Dear colleague,

The cutoff law $\Omega_c=I_p+3.17\,U_p$ assumes that the electron is born at rest. Dropping that assumption raises the coefficient of $I_p$ from 1 to 1.32. For a model of H₂O with an assumed binding energy of 12.5 eV, this first correction moves the cutoff up by 4.05 eV.

**Where the assumption enters**

I use atomic units and a linearly polarised field $F\cos\omega t$ in the dipole approximation, with $U_p=F^2/(4\omega^2)$. One nonrelativistic electron leaves and re-enters the highest occupied Kohn–Sham orbital, which is neither depleted nor Stark shifted. The Kohn–Sham potential is frozen at its ground-state form and vanishes at infinity, so the binding energy is $I_p=-\epsilon_{\rm HOMO}$. Between birth and return the electron feels the laser field alone. These premises hold throughout.

Measure time by the phase $\varphi=\omega t$, velocity in units of $F/\omega$ and length in units of $F/\omega^2$. A returning electron moves along the field with velocity $k-\sin\varphi$, where $k$ is the drift velocity. For birth at phase $a$ and return at phase $b$, the amplitude for emitting a photon of energy $\Omega$ carries a factor $e^{i\Phi}$, with

$$\omega\Phi=\Omega b-\int_a^b\left[2U_p(k-\sin\varphi)^2+I_p\right]d\varphi .$$

I take the prefactors as slowly varying and use the stationary-phase method. Write $\tau=b-a$ for the travel phase, $u=k-\sin a$ for the birth velocity and $w=k-\sin b$ for the return velocity. Stationarity in $k$, $b$ and $a$ gives

$$k\tau+\cos b-\cos a=0,\tag{1}$$

$$\Omega=I_p+2U_pw^2,\tag{2}$$

$$u^2=-\gamma^2,\qquad \gamma^2=\frac{I_p}{2U_p}.\tag{3}$$

Equation (1) closes the trajectory, while (2) and (3) conserve energy at recombination and at birth. Birth at rest replaces (3) by $u=0$. It thus discards the binding energy at birth while keeping it at recombination.

**The cutoff for birth at rest**

Keep $u$ as a parameter for now. With $dk=du+\cos a\,da$, differentiating (1) and the definition of $w$ gives

$$\tau\,du+(\tau\cos a-u)\,da+w\,db=0,\qquad dw=du+\cos a\,da-\cos b\,db.\tag{4}$$

The cutoff is the point where the short and long trajectories merge, so that $dw=0$ at fixed $u$. By (4) this requires

$$w\cos a+(\tau\cos a-u)\cos b=0.\tag{5}$$

For $u=0$, equations (1) and (5) become $\tau\sin a=\cos a-\cos b$ and $\tau\cos b=\sin b-\sin a$. Eliminating $\tau$ leaves $\cos(a+b)\,(1-\cos\tau)=0$. For birth in $0<a<\pi/2$ the first return lies in $\pi-a<b<2\pi$, which selects $a+b=3\pi/2$. Marking this solution by the subscript 0, we have

$$\cot a_0=\frac{3\pi}{2}-1-2a_0,\qquad w_0=\sin a_0+\cos a_0=\tau_0\sin a_0 .$$

The root is $a_0=0.3134$, a birth 18.0° after the crest. The return energy is $2w_0^2U_p=3.173\,U_p$, and (2) gives the usual law.

**The first correction**

Now follow the cutoff as $u$ moves away from zero. Since $w$ is stationary with respect to $b$ there, we may set $db=0$ in (4). Eliminating $da$ gives

$$\frac{dw}{du}=-\frac{u}{\tau\cos a-u}.$$

This vanishes at $u=0$, so there is no linear term. Integration yields

$$w=w_0-\frac{u^2}{2\tau_0\cos a_0}+O(u^3),\tag{6}$$

and, with $w_0=\tau_0\sin a_0$,

$$w^2=w_0^2-u^2\tan a_0+O(u^3).$$

Equation (3) demands $u=\pm i\gamma$, so the trajectories merge at a complex $\Omega$. I define the cutoff $\Omega_c$ as its real part. The Taylor coefficients in $u$ are real, so the odd powers are imaginary and drop out, and both signs give the same cutoff. Using $2U_p\gamma^2=I_p$,

$$\Omega_c=2w_0^2U_p+(1+\tan a_0)I_p+O(U_p\gamma^4),\qquad 1+\tan a_0=1.324.\tag{7}$$

The same shift follows from a classical start at the tunnel exit. The potential energy in the field equals $-I_p$ at the position $-I_p/(F\cos a)$, which is $x_0=-\gamma^2/(2\cos a)$ in scaled units. Releasing the electron from rest there adds $x_0$ to the left side of (1). To first order at fixed $b$, this changes $w$ by $-x_0/\tau_0=\gamma^2/(2\tau_0\cos a_0)$, in agreement with (6).

**Its size at 1300 nm**

Take the model's $I_p=12.5$ eV and an assumed peak intensity of 10¹⁴ W/cm². The photon energy is 0.954 eV, $U_p=15.8$ eV and $\gamma^2=0.396$. To find the remainder in (7), I also solved (1) and (5) numerically for complex $a$ and $b$ at $u=-i\gamma$, on the branch that continues the solution above. The model's cutoffs are:

| Treatment | Cutoff (eV) | Cutoff in laser photons |
|---|---|---|
| Birth at rest | 62.6 | 65.6 |
| First correction, equation (7) | 66.6 | 69.9 |
| Complex solution, no expansion in $\gamma$ | 66.3 | 69.5 |

The first correction, $I_p\tan a_0=4.05$ eV, is 6.5% of the uncorrected cutoff and spans 4.2 laser photons. All higher orders together take back 0.33 eV, or 8.1% of it.

The first correction contains neither $F$ nor $\omega$. A plot of cutoff against $U_p$ therefore keeps its asymptotic slope of 3.17, but the asymptote meets the axis at 16.6 eV instead of 12.5 eV. If you read the intensity from a cutoff that obeys (7) by using the uncorrected law, you overestimate it by the fraction $I_p\tan a_0/(2w_0^2U_p)$, which is 8.1% for this model.

$U_p$ is varied in the plot at fixed $I_p=12.5$ eV, and the cutoff of equation (7) runs parallel to that for birth at rest, 4.05 eV above it. The point is the complex solution of the table, at $U_p=15.8$ eV, which lies only 0.33 eV below the corrected line. Since (7) is an expansion in $\gamma$, near and to the left of the mark at $\gamma=1$ that line is only the asymptote continued to the axis.

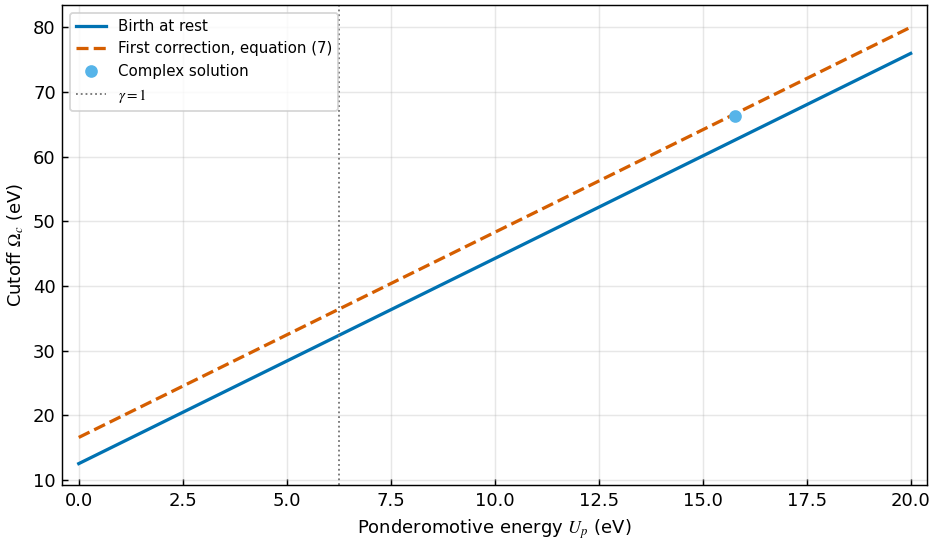

